\section*{Inferring two parameters from phosphorus exchange between glass and silicon}

\subsection*{Readings and premises}

I have three phosphosilicate glasses on silicon at 900 $^\circ$C. The readings below are made for the exercise and rounded as data are. The phosphorus concentration $C$ is that of the silicon at the glass interface. The activity ratio $r$ is the P$_2$O$_5$ activity divided by that of the rich glass, so the rich glass has $r_2=1$ by definition.

\begin{center}
\begin{tabular}{lcc}
glass & $r$ & $C$ (cm$^{-3}$)\\
lean (index 1) & 10⁻⁶ & 3.9 × 10¹⁷\\
middle (index $m$) & 10⁻³ & 6.4 × 10¹⁸\\
rich (index 2) & 1 & 4.0 × 10¹⁹
\end{tabular}
\end{center}

Each concentration has a relative standard error $\sigma_C$ of 3\,\%, rounding included. Each of the ratios $r_1$ and $r_m$ has a relative standard error $\sigma_r$ of 10\,\%. I take all these errors as independent and carry them to first order.

The SiO$_2$ activity must be the same in all three glasses. In a binary glass at fixed temperature and pressure, the Gibbs--Duhem relation
\begin{equation}
N_{\mathrm{P_2O_5}}\,d\ln a_{\mathrm{P_2O_5}}+N_{\mathrm{SiO_2}}\,d\ln a_{\mathrm{SiO_2}}=0
\end{equation}
would then fix the P$_2$O$_5$ activity too. My model glasses therefore contain a third oxide, which holds the SiO$_2$ activity fixed and neither reacts with silicon nor dopes it.

For the silicon I assume local equilibrium with the glass, local charge neutrality, phosphorus as the sole dopant, full ionization, ideal ions and nondegenerate carriers. The intrinsic density $n_i$ is the same for all three readings.

\subsection*{From the redox reaction to the doping law}

The balanced exchange is
\begin{equation}
2\,\mathrm{P_2O_5}+5\,\mathrm{Si}\rightleftharpoons 4\,\mathrm{P}+5\,\mathrm{SiO_2}.
\end{equation}
With equilibrium constant $K$, the activity of neutral phosphorus dissolved in silicon is
\begin{equation}
a_{\mathrm P}=K^{1/4}\,a_{\mathrm{Si}}^{5/4}\,a_{\mathrm{SiO_2}}^{-5/4}\,a_{\mathrm{P_2O_5}}^{1/2}.
\end{equation}
At fixed Si and SiO$_2$ activities this gives $a_{\mathrm P}\propto r^{1/2}$.

Ionization, $\mathrm P\rightleftharpoons \mathrm P^+ +e^-$, makes $Cn$ proportional to $a_{\mathrm P}$, where $n$ is the electron density. I collect all fixed factors in one coefficient $G$. With neutrality and $np=n_i^2$, where $p$ is the hole density, I have
\begin{equation}
Cn=G\sqrt r,\qquad n=C+\frac{n_i^2}{n}.
\end{equation}
Multiplying the second equation by $n$ gives $n^2=G\sqrt r+n_i^2$, hence
\begin{equation}
C=\frac{G\sqrt r}{\sqrt{n_i^2+G\sqrt r}}.
\end{equation}
The two limits are
\begin{equation}
C\simeq \frac{G}{n_i}\,r^{1/2}\quad(C\ll n_i),\qquad
C\simeq G^{1/2}\,r^{1/4}\quad(C\gg n_i).
\end{equation}
Between them the local exponent is
\begin{equation}
q(r)=\frac{d\ln C}{d\ln r}=\frac12-\frac{G\sqrt r}{4\,(n_i^2+G\sqrt r)} .
\end{equation}

For boron the exchange is $2\,\mathrm{B_2O_3}+3\,\mathrm{Si}\rightleftharpoons4\,\mathrm B+3\,\mathrm{SiO_2}$, so the neutral activity again varies as the square root of the oxide activity. Under the corresponding premises $Cp=G\sqrt r$ and $p=C+n_i^2/p$. The same law for $C$ follows, with boron's own $G$.

\subsection*{Inversion}

Squaring the doping law and rearranging turns it into a straight line. With $X=\sqrt r$ and $Y=r/C^2$,
\begin{equation}
Y=\frac{X}{G}+\frac{n_i^2}{G^2}.
\end{equation}
I use the lean and rich glasses to find the line and keep the middle glass as a test. Since $X_2=1$,
\begin{equation}
G=\frac{1-X_1}{Y_2-Y_1},\qquad
n_i=G\sqrt{\frac{Y_1-X_1Y_2}{1-X_1}} .
\end{equation}
Positive $G$ requires $Y_2>Y_1$, and positive $n_i^2$ requires $Y_1>X_1Y_2$. In terms of the readings, these conditions say
\begin{equation}
\frac14<\frac{\ln(C_2/C_1)}{\ln(1/r_1)}<\frac12 .
\end{equation}
The mean exponent here is 0.335, so the inversion has one positive solution:
\begin{itemize}
\item $G=$ 1.62 × 10³⁹ cm$^{-6}$;
\item $n_i=$ 3.94 × 10¹⁸ cm$^{-3}$.
\end{itemize}
These are parameters of the model inferred from the exercise data. They give $C_1/n_i=$ 0.0989 and $C_2/n_i=$ 10.1. The local exponents are 0.476 at the lean glass and 0.252 at the rich glass.

\subsection*{How the errors carry through}

First I vary the concentrations. From $\delta Y_i=-2Y_i\,\delta\ln C_i$,
\begin{align}
\delta\ln G&=\frac{-2Y_1\,\delta\ln C_1+2Y_2\,\delta\ln C_2}{Y_2-Y_1},\\
\delta\ln n_i&=A_1\,\delta\ln C_1+A_2\,\delta\ln C_2,\\
A_1&=-\frac{Y_1}{Y_1-X_1Y_2}-\frac{2Y_1}{Y_2-Y_1},\\
A_2&=\frac{X_1Y_2}{Y_1-X_1Y_2}+\frac{2Y_2}{Y_2-Y_1}.
\end{align}

An error in $r_1$ needs no separate set of coefficients. Near the lean point the fitted curve obeys $\delta\ln C=q_1\,\delta\ln r$. Moving the point by $\delta\ln r_1$ at fixed $C_1$ therefore changes the fit to first order as a shift of $-q_1\,\delta\ln r_1$ in $\ln C_1$ would. The effective variance at the lean point is
\begin{equation}
s_1^2=\sigma_C^2+q_1^2\sigma_r^2 .
\end{equation}
At the rich point it is $\sigma_C^2$, because $r_2$ is fixed by definition. Thus
\begin{align}
\sigma_{\ln G}^2&=\frac{4\,(Y_1^2s_1^2+Y_2^2\sigma_C^2)}{(Y_2-Y_1)^2},\\
\sigma_{\ln n_i}^2&=A_1^2s_1^2+A_2^2\sigma_C^2 .
\end{align}
The relative standard errors are 6.1\,\% for $G$ and 9.0\,\% for $n_i$. The coefficients for $n_i$ are $A_1=$ −1.13 and $A_2=$ 2.13.

\subsection*{The middle glass as a test}

The inferred parameters predict $\hat C_m=$ 6.26 × 10¹⁸ cm$^{-3}$ for the middle glass. Let $\hat Y_m=r_m/\hat C_m^2$. Interpolation along the straight line gives
\begin{equation}
\delta\ln\hat C_m=w_1\,\delta\ln C_1+w_2\,\delta\ln C_2
\end{equation}
at fixed activity ratios, with
\begin{equation}
w_1=\frac{Y_1(1-X_m)}{(1-X_1)\hat Y_m},\qquad
w_2=\frac{Y_2(X_m-X_1)}{(1-X_1)\hat Y_m},\qquad w_1+w_2=1 .
\end{equation}
The residual $\Delta=\ln(C_m/\hat C_m)$ also contains the errors of the middle reading itself. With $q_m=q(r_m)$, its variance is
\begin{equation}
\sigma_\Delta^2=\sigma_C^2+q_m^2\sigma_r^2+w_1^2s_1^2+w_2^2\sigma_C^2 .
\end{equation}
I find $\Delta=$ 2.2\,\% and $\sigma_\Delta=$ 5.1\,\%. The residual lies within one standard error.

Could one power law $C\propto r^k$ serve instead? Drawn through the outer readings, it has $k=\ln(C_2/C_1)/\ln(1/r_1)$. Since $r_m=\sqrt{r_1}$, it predicts $\sqrt{C_1C_2}=$ 3.95 × 10¹⁸ cm$^{-3}$ for the middle glass. The logarithmic residual of the reading from this value has variance
\begin{equation}
\sigma_k^2=\frac32\sigma_C^2+\frac54k^2\sigma_r^2 .
\end{equation}
The residual is 9.2 times $\sigma_k$. At the stated errors the readings reject a single exponent and agree with the crossover.

The crossover law is compared here with the single power law through the same outer readings, at 900 $^\circ$C and fixed SiO$_2$ activity, with $G$ and $n_i$ held at their inferred values. The two curves meet at the lean and rich glasses, and between them the crossover runs higher. The middle reading lies close to the crossover curve and a factor of 1.62 above the power law.

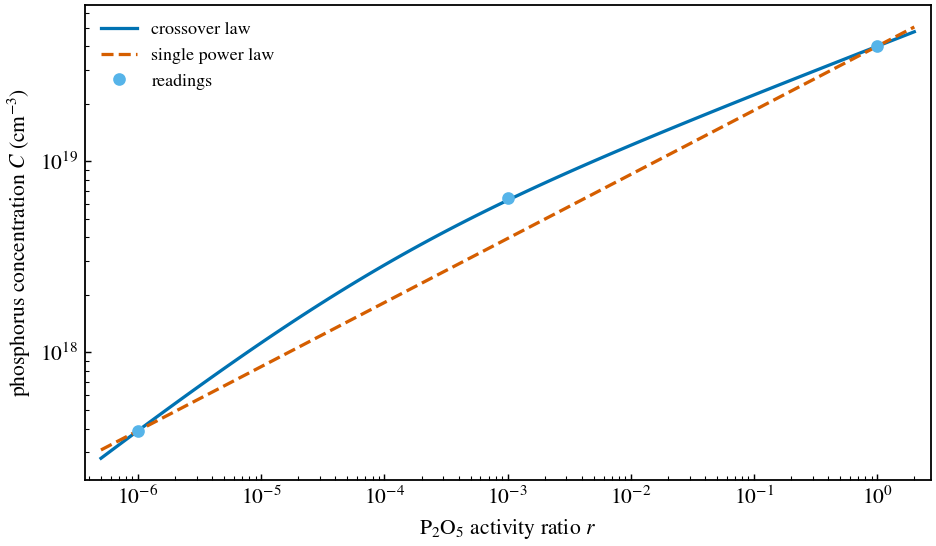

One error remains hidden from this test. If every concentration is multiplied by $\lambda$, the inversion gives $\lambda^2G$ and $\lambda n_i$, while $\hat C_m$ becomes $\lambda\hat C_m$. The residual $\Delta$ does not change. A common concentration calibration error therefore passes in full into $n_i$ and squared into $G$, whereas a common factor in the P$_2$O$_5$ activities cancels from every $r$.